# The MacDonald–Vosko exchange factor and the 1s level of germanium

## Premises and conventions

The electron gas is homogeneous, spin-unpolarised and at zero temperature, and a uniform positive background cancels its Hartree energy. The electrons fill the positive-energy plane-wave solutions of the Dirac equation up to the Fermi momentum $\hbar k_F$. Exchange is taken to first order in the fine-structure constant $\alpha$, with the photon propagator of free space. Terms that contain negative-energy states are left out, and $m$ and $e$ are the physical mass and charge of the electron.

The electron density is $n$, the exchange energy per unit volume is $e_x$, and the exchange potential is $v_x=de_x/dn$. The label NR marks the nonrelativistic form of a quantity. Four abbreviations are used throughout:

$$\beta=\frac{\hbar k_F}{mc},\qquad \eta=\sqrt{1+\beta^2},\qquad w=\operatorname{arsinh}\beta,\qquad g=\beta\eta-w .$$

Problems 1 to 7 use Gaussian units with $\hbar=m=c=1$. Then $e^2=\alpha$, energies are measured in $mc^2$, lengths in $\hbar/mc$, and the Fermi momentum equals $\beta$. Each momentum integral runs over the Fermi sphere $|\mathbf p|\le\beta$. Problems 8 and 9 use Hartree atomic units.

## Problem 1. The nonrelativistic reference

(a) Express $\beta$ through the density.

(b) The Hartree–Fock exchange energy density of nonrelativistic plane waves is

$$e_x^{\rm NR}=-\frac12\int\frac{d^3p\,d^3p'}{(2\pi)^6}\;2\,\frac{4\pi\alpha}{|\mathbf p-\mathbf p'|^2},\tag{1}$$

where the factor 2 counts the spin directions. Evaluate it and find $v_x^{\rm NR}$.

**Solution.** (a) Each momentum holds two electrons, so

$$n=\frac{2}{(2\pi)^3}\,\frac{4\pi\beta^3}{3}=\frac{\beta^3}{3\pi^2},\qquad \frac{dn}{d\beta}=\frac{\beta^2}{\pi^2}.\tag{2}$$

This counting of states does not involve the energy–momentum relation, so it holds for Dirac electrons too.

(b) Let $z$ be the cosine of the angle between $\mathbf p$ and $\mathbf p'$. The two solid angles give $8\pi^2\int_{-1}^1dz$, and

$$\int_{-1}^{1}\frac{dz}{p^2+p'^2-2pp'z}=\frac1{pp'}\ln\frac{p+p'}{|p-p'|}.$$

The integrand is symmetric in $p$ and $p'$. Take twice the region $p'<p$ and put $p'=tp$:

$$e_x^{\rm NR}=-\frac{\alpha}{2\pi^3}\;2\int_0^\beta p^3\,dp\int_0^1 t\ln\frac{1+t}{1-t}\,dt .$$

Integrate by parts in $t$ with the antiderivative $(t^2-1)/2$. The boundary terms vanish, and the logarithm has the derivative $2/(1-t^2)$, so the $t$ integral equals 1. With (2),

$$e_x^{\rm NR}=-\frac{\alpha\beta^4}{4\pi^3},\qquad v_x^{\rm NR}=\frac{de_x^{\rm NR}/d\beta}{dn/d\beta}=-\frac{\alpha\beta}{\pi}.\tag{3}$$

## Problem 2. The spin sum for Dirac electrons

Use the metric $(+,-,-,-)$ and the four-momenta $P=(E,\mathbf p)$ and $P'=(E',\mathbf p')$, with $E=\sqrt{1+p^2}$. The spinors obey $(\gamma\cdot P)u=u$ and are normalised so that $\sum_{\rm spin}u\bar u=\gamma\cdot P+1$. In Feynman gauge, the exchange of one photon between occupied states gives

$$e_x=-\frac12\int\frac{d^3p\,d^3p'}{(2\pi)^6\,4EE'}\;\frac{4\pi\alpha\,S}{|\mathbf p-\mathbf p'|^2-(E-E')^2},\qquad S=\sum_{\rm spins}(\bar u\gamma^\mu u')(\bar u'\gamma_\mu u).\tag{4}$$

(a) Show that gauge terms in the photon propagator do not contribute.

(b) Write the integrand in terms of $s=P\cdot P'=EE'-\mathbf p\cdot\mathbf p'$, and recover (1) for small momenta.

(c) Determine which pairs of electrons raise the energy.

**Solution.** (a) A change of gauge adds to the propagator terms that carry a factor $(P-P')_\mu$ on at least one vertex. The Dirac equation gives

$$(P-P')_\mu\,\bar u\gamma^\mu u'=\bar uu'-\bar uu'=0,$$

so these terms drop out. In particular, (4) equals the Coulomb-gauge result, which is the sum of an instantaneous Coulomb part and a transverse-photon part.

(b) The spin sums turn $S$ into a trace. With $\gamma^\mu\gamma_\mu=4$ and $\gamma^\mu(\gamma\cdot P')\gamma_\mu=-2\gamma\cdot P'$,

$$S=\operatorname{Tr}\big[(\gamma\cdot P+1)(4-2\gamma\cdot P')\big]=16-8s .$$

Because $P^2=P'^2=1$, the denominator is

$$|\mathbf p-\mathbf p'|^2-(E-E')^2=-(P-P')^2=2(s-1).\tag{5}$$

Since $(2-s)/(s-1)=1/(s-1)-1$, equation (4) becomes

$$e_x=-2\pi\alpha\int\frac{d^3p\,d^3p'}{(2\pi)^6\,EE'}\left[\frac1{s-1}-1\right].\tag{6}$$

For small momenta $EE'\to1$ and $s-1\to|\mathbf p-\mathbf p'|^2/2$. The first term in the bracket then dominates, and (6) goes over into (1).

(c) The gradient of $E$ has the magnitude $p/E<1$, so $|E-E'|<|\mathbf p-\mathbf p'|$ for distinct momenta, and $s>1$ by (5). The bracket in (6) is positive for $s<2$ and negative for $s>2$. Pairs with $s>2$ therefore raise the energy. The largest value of $s$ belongs to opposite momenta on the Fermi surface and is $\eta^2+\beta^2=1+2\beta^2$. Such pairs are thus present when $\beta^2>1/2$.

## Problem 3. Reduction to two rapidities

Put $p=\sinh a$ and $p'=\sinh b$. Carry out the angular integrals in (6), and express the factor $\Phi=e_x/e_x^{\rm NR}$ through a double integral over $a$ and $b$.

**Solution.** The substitution gives $E=\cosh a$ and $p^2dp/E=\sinh^2a\,da$. Both rapidities run from 0 to $w$, with $\sinh w=\beta$ and $\cosh w=\eta$. The invariant is

$$s=\cosh a\cosh b-z\sinh a\sinh b,$$

which equals $\cosh(a+b)$ at $z=-1$ and $\cosh(a-b)$ at $z=1$. Hence

$$\int_{-1}^1\frac{dz}{s-1}=\frac1{\sinh a\sinh b}\,\ln\frac{\cosh(a+b)-1}{\cosh(a-b)-1}=\frac{2\Lambda(a,b)}{\sinh a\sinh b}.$$

The last step uses $\cosh y-1=2\sinh^2(y/2)$ and defines

$$\Lambda(a,b)=\ln\frac{\sinh\frac12(a+b)}{\sinh\frac12|a-b|}.$$

The term $-1$ in the bracket of (6) integrates to $-2$. Taking out the common factor 2 leaves the prefactor $-2\pi\alpha\cdot8\pi^2\cdot2/(2\pi)^6=-\alpha/(2\pi^3)$. Therefore

$$e_x=-\frac{\alpha}{2\pi^3}J(w),\qquad J(w)=\int_0^w\!da\int_0^w\!db\;F(a,b),\tag{7}$$

$$F(a,b)=\sinh a\sinh b\;\Lambda(a,b)-\sinh^2a\,\sinh^2b .$$

The singularity of $\Lambda$ at $a=b$ is logarithmic and hence integrable. Division by (3) gives

$$\Phi=\frac{2J}{\beta^4}.\tag{8}$$

## Problem 4. The exchange potential

Calculate $dJ/dw$ without first evaluating $J$. Deduce the factor $\Psi=v_x/v_x^{\rm NR}$.

**Solution.** The kernel $F$ is symmetric and does not contain $w$. Enlarging the square of integration adds two equal strips, so

$$\frac{dJ}{dw}=2\int_0^wF(w,b)\,db=2\beta\int_0^w\sinh b\;\Lambda(w,b)\,db-2\beta^2\int_0^w\sinh^2b\,db .$$

For the first integral, note that for $b<w$

$$\frac{\partial\Lambda(w,b)}{\partial b}=\frac12\coth\frac{w+b}2+\frac12\coth\frac{w-b}2=\frac{\sinh w}{\cosh w-\cosh b}.$$

Integrate by parts, choosing $\cosh b-\cosh w$ as the antiderivative of $\sinh b$. The boundary term vanishes at $b=0$ because $\Lambda(w,0)=0$. At $b=w$ it vanishes like $(w-b)\ln(w-b)$. The antiderivative cancels the denominator of $\partial\Lambda/\partial b$, which leaves

$$\int_0^w\sinh b\;\Lambda(w,b)\,db=\int_0^w\sinh w\,db=\beta w .$$

The second integral is

$$\int_0^w\sinh^2b\,db=\tfrac12(\sinh w\cosh w-w)=\tfrac12g .$$

Together they give

$$\frac{dJ}{dw}=2\beta^2w-\beta^2g=\beta^2(3w-\beta\eta).\tag{9}$$

With $dw/d\beta=1/\eta$ and (2), the potential is

$$v_x=-\frac{\alpha}{2\pi^3}\,\frac{\pi^2}{\beta^2}\,\frac1\eta\,\frac{dJ}{dw}=-\frac{\alpha}{2\pi}\,\frac{3w-\beta\eta}{\eta}.$$

Dividing by $v_x^{\rm NR}=-\alpha\beta/\pi$ gives the result

$$\boxed{v_x=v_x^{\rm NR}\,\Psi(\beta),\qquad \Psi(\beta)=-\frac12+\frac32\,\frac{\operatorname{arsinh}\beta}{\beta\eta}}\tag{10}$$

## Problem 5. The MacDonald–Vosko factor

(a) Integrate (9) to obtain $\Phi$ in closed form.

(b) Express $\Psi$ through $\Phi$, and $\Phi$ through $\Psi$.

**Solution.** (a) The derivative of $g$ is

$$\frac{dg}{d\beta}=\eta+\frac{\beta^2}{\eta}-\frac1\eta=\frac{2\beta^2}{\eta}.\tag{11}$$

Insert $w=\beta\eta-g$ in (9) and change the variable to $\beta$:

$$\frac{dJ}{d\beta}=\frac{\beta^2}{\eta}(2\beta\eta-3g)=2\beta^3-\frac32\,g\,\frac{dg}{d\beta}.$$

Both $J$ and $g$ vanish at $\beta=0$, so $J=\frac12\beta^4-\frac34g^2$. Equation (8) then gives the MacDonald–Vosko factor:

$$\boxed{e_x=e_x^{\rm NR}\,\Phi(\beta),\qquad \Phi(\beta)=1-\frac32\left[\frac{\beta\eta-\operatorname{arsinh}\beta}{\beta^2}\right]^2}\tag{12}$$

No expansion in $\beta$ has been made. Equations (10) and (12) hold for every $\beta>0$ under the stated premises.

(b) By (3), $e_x$ is proportional to $\beta^4\Phi$, and $e_x^{\rm NR}$ is proportional to $\beta^4$ with the same constant. The ratio of their derivatives is

$$\Psi=\frac1{4\beta^3}\frac{d(\beta^4\Phi)}{d\beta}=\Phi+\frac\beta4\frac{d\Phi}{d\beta}.$$

The two factors differ because $\Phi$ itself depends on the density. Integrating from zero density and scaling the variable of integration by $\beta$ inverts the relation:

$$\Phi(\beta)=4\int_0^1t^3\,\Psi(\beta t)\,dt .\tag{13}$$

The weight $4t^3$ is positive and has unit integral. Thus $\Phi$ is an average of $\Psi$ over the smaller Fermi momenta through which the gas passes as it is filled.

## Problem 6. Limits and zeros

(a) Expand both factors for small $\beta$.

(b) Find their limits for large $\beta$.

(c) Show that each factor has one zero, and locate it.

**Solution.** (a) The function $f(\beta)=w/\eta$ satisfies $(1+\beta^2)f'+\beta f=1$ with $f(0)=0$. Insert an odd power series with coefficients $(-1)^kA_k$. Comparing powers gives $A_0=1$ and $(2k+1)A_k=2kA_{k-1}$, so

$$f=\sum_{k=0}^\infty(-1)^kA_k\,\beta^{2k+1},\qquad A_k=\frac{4^k(k!)^2}{(2k+1)!}.\tag{14}$$

The ratio test shows convergence for $\beta<1$. The first coefficients are $A_1=2/3$ and $A_2=8/15$. Equation (10) reads $\Psi=-\frac12+\frac32f/\beta$, and the average (13) multiplies the term in $\beta^{2k}$ by $2/(k+2)$. Hence

$$\Psi=1-\beta^2+\frac45\beta^4-\dots,\qquad \Phi=1-\frac23\beta^2+\frac25\beta^4-\dots\tag{15}$$

(b) For large $\beta$, the product $\beta\eta$ grows like $\beta^2$, while $w$ grows like $\ln2\beta$. Thus $w/(\beta\eta)\to0$ and $g/\beta^2\to1$, and both factors tend to $-1/2$. The exchange energy density approaches the positive form $\alpha\beta^4/(8\pi^3)$.

(c) Since $\beta\eta=\frac12\sinh2w$,

$$\Psi=-\frac12+\frac32\,\frac{2w}{\sinh2w}.$$

The ratio $\sinh y/y$ increases for $y>0$, because its power series has positive coefficients. So $\Psi$ falls monotonically from 1 to $-1/2$. By (13), $\Phi$ also falls monotonically between these limits, and $\Phi>\Psi$ for $\beta>0$. Each factor therefore has one zero, and that of $\Psi$ comes first.

The curve of $\Phi$ trails that of $\Psi$ all the way from 1 down to $-1/2$, as the plot of (10) and (12) on a logarithmic $\beta$ axis shows. Both factors stay close to 1 for $\beta\ll1$, and most of their fall takes place where the Fermi momentum is of the order of $mc$. The vertical lines mark the two zeros, between which $\Psi$ is already negative while $\Phi$ is still positive.

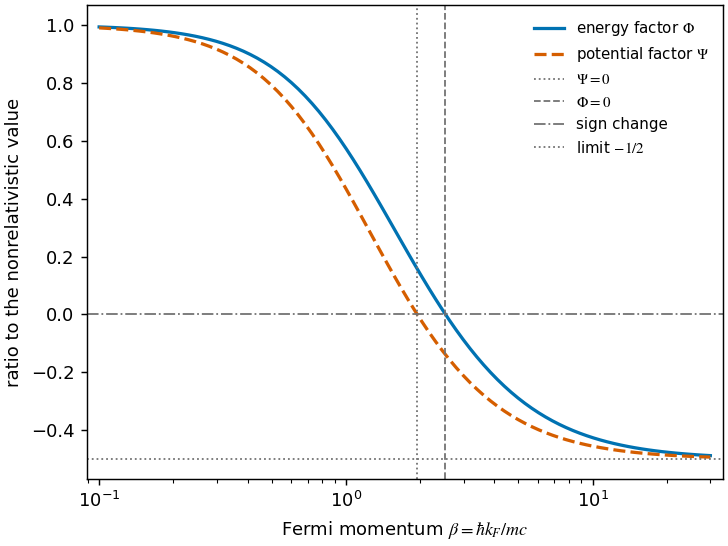

The potential vanishes where $3w=\beta\eta$. The numerical root is $\beta=$ 1.946, which by (2) is a density of 4.32 × 10³⁰ cm⁻³. Here $de_x/dn$ changes from negative to positive, so $e_x$ has its minimum.

The energy vanishes where $g=\sqrt{2/3}\,\beta^2$. The root is $\beta=$ 2.533, a density of 9.53 × 10³⁰ cm⁻³. Between the two zeros the exchange energy is negative while the exchange potential is positive. The table gives both factors at four Fermi momenta.

| $\beta$ | $\Phi$ | $\Psi$ |
|---|---|---|
| 1/2 | 0.855 | 0.791 |
| 1 | 0.574 | 0.435 |
| 2 | 0.140 | −0.0158 |
| 4 | −0.215 | −0.309 |

## Problem 7. The correction to the potential

Define $\delta v=v_x-v_x^{\rm NR}$ and $\delta e=e_x-e_x^{\rm NR}$.

(a) Show that $\delta v$ is positive, increases with the density, and is smaller than $3\pi\alpha n$.

(b) Find the leading term of $\delta e$ at low density, and divide it into its Coulomb and transverse parts.

**Solution.** (a) Equations (3) and (10) give

$$\delta v=\frac{\alpha\beta}{\pi}(1-\Psi)=\frac{3\alpha}{2\pi}\,(\beta-f)=\frac{3\alpha}{2\pi}\,\frac g\eta .\tag{16}$$

By (11), $0<dg/d\beta<2\beta^2$, so $0<g<\frac23\beta^3$. With $\eta>1$ and (2) it follows that

$$0<\delta v<\frac{\alpha\beta^3}{\pi}=3\pi\alpha n .\tag{17}$$

By (15), the upper bound is also the leading term at small $\beta$. The correction increases with the density because

$$\frac{d}{d\beta}\frac g\eta=\frac{2\beta^2}{\eta^2}-\frac{\beta g}{\eta^3}=\frac{\beta(\beta\eta+w)}{\eta^3}>0 .$$

(b) Equations (3) and (15) give

$$\delta e\simeq\frac23\beta^2\,\frac{\alpha\beta^4}{4\pi^3}=\frac{3\pi}{2}\,\alpha n^2 .$$

An energy density proportional to $n^2$ is that of a contact interaction. Its derivative $3\pi\alpha n$ is called the contact term below.

For the instantaneous Coulomb part, replace the denominator in (4) by $q^2=|\mathbf p-\mathbf p'|^2$, and replace $S$ by its time component

$$S_0=\operatorname{Tr}\big[(\gamma\cdot P+1)\gamma^0(\gamma\cdot P'+1)\gamma^0\big]=4(EE'+\mathbf p\cdot\mathbf p'+1).$$

Using $\mathbf p\cdot\mathbf p'=EE'-s$ and then (5),

$$\frac{S_0}{4EE'q^2}=\frac2{q^2}-\frac{s-1}{EE'q^2}=\frac2{q^2}-\frac1{2EE'}\left[1-\frac{(E-E')^2}{q^2}\right].$$

The term $2/q^2$ reproduces (1). Inside the Fermi sphere $|E-E'|\le\beta q$, so the remainder is $-\frac12+O(\beta^2)$ throughout. Each momentum integral of a constant supplies the factor $n/2$, and the Coulomb part of the correction is

$$\delta e_{\rm C}\simeq\frac12\cdot4\pi\alpha\cdot\frac12\left(\frac n2\right)^2=\frac\pi4\,\alpha n^2 .$$

This is one sixth of $\delta e$. By Problem 2(a), the other five sixths come from transverse photons. The term $-\frac23\beta^2$ of $\Phi$ thus consists of $-\frac19\beta^2$ from the Coulomb interaction and $-\frac59\beta^2$ from the transverse interaction.

## Problem 8. Level shift of a filled K shell

From here on, lengths are in bohr and energies in hartree, with $mc^2=\alpha^{-2}$ hartree. Adopt the local density approximation $E_x=\int e_x(n(\mathbf r))\,d^3r$. Its functional derivative is (10) evaluated at the local density, and (3), (16) and (17) become

$$\beta=\alpha(3\pi^2n)^{1/3},\qquad v_x^{\rm NR}=-\frac{\beta}{\pi\alpha},\qquad \delta v=\frac{3}{2\pi\alpha}\big[\beta-f(\beta)\big]<3\pi\alpha^2n .\tag{18}$$

Model the Kohn–Sham potential without $\delta v$ as $-\zeta/r$ plus a constant, where $\zeta$ is an effective charge. Hold this potential and the density fixed, and define the level shift by first-order perturbation theory:

$$\Delta\varepsilon=\langle\delta v\rangle=\int\psi^\dagger\psi\;\delta v\,d^3r .$$

Take two electrons in the Schrödinger 1s orbital, with $\psi^\dagger\psi=(\zeta^3/\pi)e^{-2\zeta r}$ and $n=2\psi^\dagger\psi$.

(a) Find $\beta(r)$ and the averages $\langle\beta^j\rangle$.

(b) Obtain $\Delta\varepsilon$ as a series, and bound it from both sides.

(c) Compare its leading term with $\langle v_x^{\rm NR}\rangle$, and with the shift that results if $\Phi$ is put in place of $\Psi$.

**Solution.** (a) With $x=2\zeta r$, the radial probability is $\frac12x^2e^{-x}dx$, and

$$\beta=\beta_0\,e^{-x/3},\qquad \beta_0=(6\pi)^{1/3}\alpha\zeta .$$

The averages are

$$\langle\beta^j\rangle=\frac{\beta_0^j}{2}\int_0^\infty x^2e^{-(1+j/3)x}\,dx=\frac{27\,\beta_0^j}{(j+3)^3}.\tag{19}$$

(b) For $\beta_0<1$ the series (14) converges uniformly in $r$ and may be averaged term by term. Its term $k=0$ cancels the $\beta$ in $\delta v$. Putting $j=2k+1$ in (19) gives

$$\Delta\varepsilon=\frac{81}{16\pi\alpha}\sum_{k=1}^\infty(-1)^{k+1}\frac{A_k\,\beta_0^{2k+1}}{(k+2)^3}.\tag{20}$$

The first term is the average of the contact term,

$$\Delta_c=3\pi\alpha^2\langle n\rangle=\frac{\beta_0^3}{8\pi\alpha}=\frac34\,\alpha^2\zeta^3 .$$

The second term is $-\frac{27}{80}\beta_0^2\Delta_c$. The terms alternate in sign and decrease in magnitude, so successive partial sums enclose the limit:

$$\Delta_c\left(1-\frac{27}{80}\beta_0^2\right)<\Delta\varepsilon<\Delta_c .\tag{21}$$

The shift is positive: the correction moves the level upward.

(c) Equation (19) with $j=1$ gives

$$\langle v_x^{\rm NR}\rangle=-\frac{27\beta_0}{64\pi\alpha}.$$

To leading order the correction removes the fraction $\frac{8}{27}\beta_0^2$ of this attraction, and this fraction grows as $\zeta^2$. Multiplying $v_x^{\rm NR}$ by $\Phi$ in place of $\Psi$ would omit the term $\frac14\beta\,d\Phi/d\beta$ of Problem 5(b). By (15), the leading shift would then be $\frac23\Delta_c$, too small by one third.

## Problem 9. The 1s level of germanium

Germanium has the nuclear charge $Z=$ 32. Model its core with a point nucleus and the potential of Problem 8, with $\zeta=Z-\sigma_K$ and an assumed screening constant $\sigma_K=$ 0.3. The results below belong to this model core.

(a) Evaluate the shift for the Schrödinger K shell of Problem 8 (model A).

(b) Repeat the calculation with the Dirac ground state of the same potential (model B). With $\lambda=\sqrt{1-\alpha^2\zeta^2}$, its energy is $(\lambda-1)/\alpha^2$, apart from the rest energy and the constant in the potential. Its probability density is

$$\psi^\dagger\psi=\frac{(2\zeta)^3}{4\pi\,\Gamma(2\lambda+1)}\,x^{2\lambda-2}e^{-x},\qquad x=2\zeta r .$$

(c) Add to the density of model B a filled L shell (model C). Build it from Schrödinger hydrogenic orbitals of charge $\zeta_L=Z-\sigma_L$, with an assumed screening constant $\sigma_L=$ 4.

(d) Compare the shift with the difference between the Dirac and Schrödinger levels, and give the total relativistic shift of the 1s level.

**Solution.** (a) The effective charge is $\zeta=$ 31.7, which gives $\beta_0=$ 0.616. At the nucleus, where the density is largest, $\Phi=$ 0.793 and $\Psi=$ 0.708. Since $\beta_0$ lies below the zero of $\Psi$, the exchange potential of model A is attractive at every radius.

Because $\beta_0<1$, the bounds (21) apply. They place the shift between 30.2 eV and 34.6 eV. Summing (20) gives $\Delta\varepsilon=$ 30.8 eV.

(b) Here $\lambda=$ 0.9729. The density of the two electrons is

$$n_K=\frac{4\zeta^3}{\pi\,\Gamma(2\lambda+1)}\,x^{2\lambda-2}e^{-x}.$$

Since $\lambda<1$, this density and $\beta$ grow without bound as $r\to0$. The series (14) diverges there, so the closed form in (18) is used:

$$\Delta\varepsilon=\frac{3}{2\pi\alpha}\int_0^\infty\frac{x^{2\lambda}e^{-x}}{\Gamma(2\lambda+1)}\left[\beta-\frac{\operatorname{arsinh}\beta}{\sqrt{1+\beta^2}}\right]dx,\tag{22}$$

with $\beta=\alpha(3\pi^2n_K)^{1/3}$. The inequality in (18) bounds this integral by

$$\Delta_c=\frac{12\,\alpha^2\zeta^3}{\Gamma(2\lambda+1)^2}\int_0^\infty x^{4\lambda-2}e^{-2x}\,dx=\frac{12\,\alpha^2\zeta^3\,\Gamma(4\lambda-1)}{2^{4\lambda-1}\,\Gamma(2\lambda+1)^2}.$$

The bound is finite for $\lambda>1/4$, a condition that is met here, and it reduces to $\frac34\alpha^2\zeta^3$ at $\lambda=1$. Its value is 37.4 eV. Numerical integration of (22) gives $\Delta\varepsilon=$ 33.0 eV, which exceeds the result of model A by 7.2 percent.

(c) Put $\rho=\zeta_Lr$. A 2s electron has the density $\zeta_L^3(2-\rho)^2e^{-\rho}/(32\pi)$. A 2p electron, averaged over the three orbitals, has the density $\zeta_L^3\rho^2e^{-\rho}/(96\pi)$. Two 2s and six 2p electrons therefore give

$$n_L=\frac{\zeta_L^3}{8\pi}\,(2-2\rho+\rho^2)\,e^{-\rho},\qquad \rho=\frac{\zeta_L}{2\zeta}\,x,$$

which integrates to 8. The 1s orbital is unchanged, so (22) still applies, now with $\beta=\alpha[3\pi^2(n_K+n_L)]^{1/3}$. Numerical integration gives $\Delta\varepsilon=$ 37.5 eV. The L shell thus adds 4.5 eV.

The table collects the three models. Each average is taken over the 1s orbital of the model, with that model's density in the potential.

| Model | 1s orbital | Density | $\langle v_x^{\rm NR}\rangle$ (eV) | $\Delta_c$ (eV) | $\Delta\varepsilon$ (eV) |
|---|---|---|---|---|---|
| A | Schrödinger | K | −308 | 34.6 | 30.8 |
| B | Dirac | K | −315 | 37.4 | 33.0 |
| C | Dirac | K and L | −344 | 42.6 | 37.5 |

In each row $0<\Delta\varepsilon<\Delta_c$, as (18) requires. In model C the correction removes 11 percent of the nonrelativistic exchange attraction. By Problem 7(a), $\delta v$ increases with the density. For this fixed 1s orbital, model C is therefore a lower bound on the shift obtained when the outer shells are added to the density.

(d) In the fixed potential, the Dirac level differs from the Schrödinger level $-\zeta^2/2$ by

$$\Delta\varepsilon_D=\frac{\lambda-1}{\alpha^2}+\frac{\zeta^2}{2}=-\frac18\,\alpha^2\zeta^4-\dots$$

This shift is negative, so the exchange correction opposes it. For a K shell alone, the leading terms of the two shifts have the ratio

$$\frac{\frac34\alpha^2\zeta^3}{\frac18\alpha^2\zeta^4}=\frac6\zeta ,$$

which is 0.189 for the model core. The unexpanded expression gives $\Delta\varepsilon_D=$ −188 eV.

In model C of the germanium core, the MacDonald–Vosko potential **raises the 1s level by 37.5 eV**. It cancels 20 percent of the lowering due to the Dirac equation, and the total relativistic shift of the level is $\Delta\varepsilon_D+\Delta\varepsilon=$ **−150 eV**.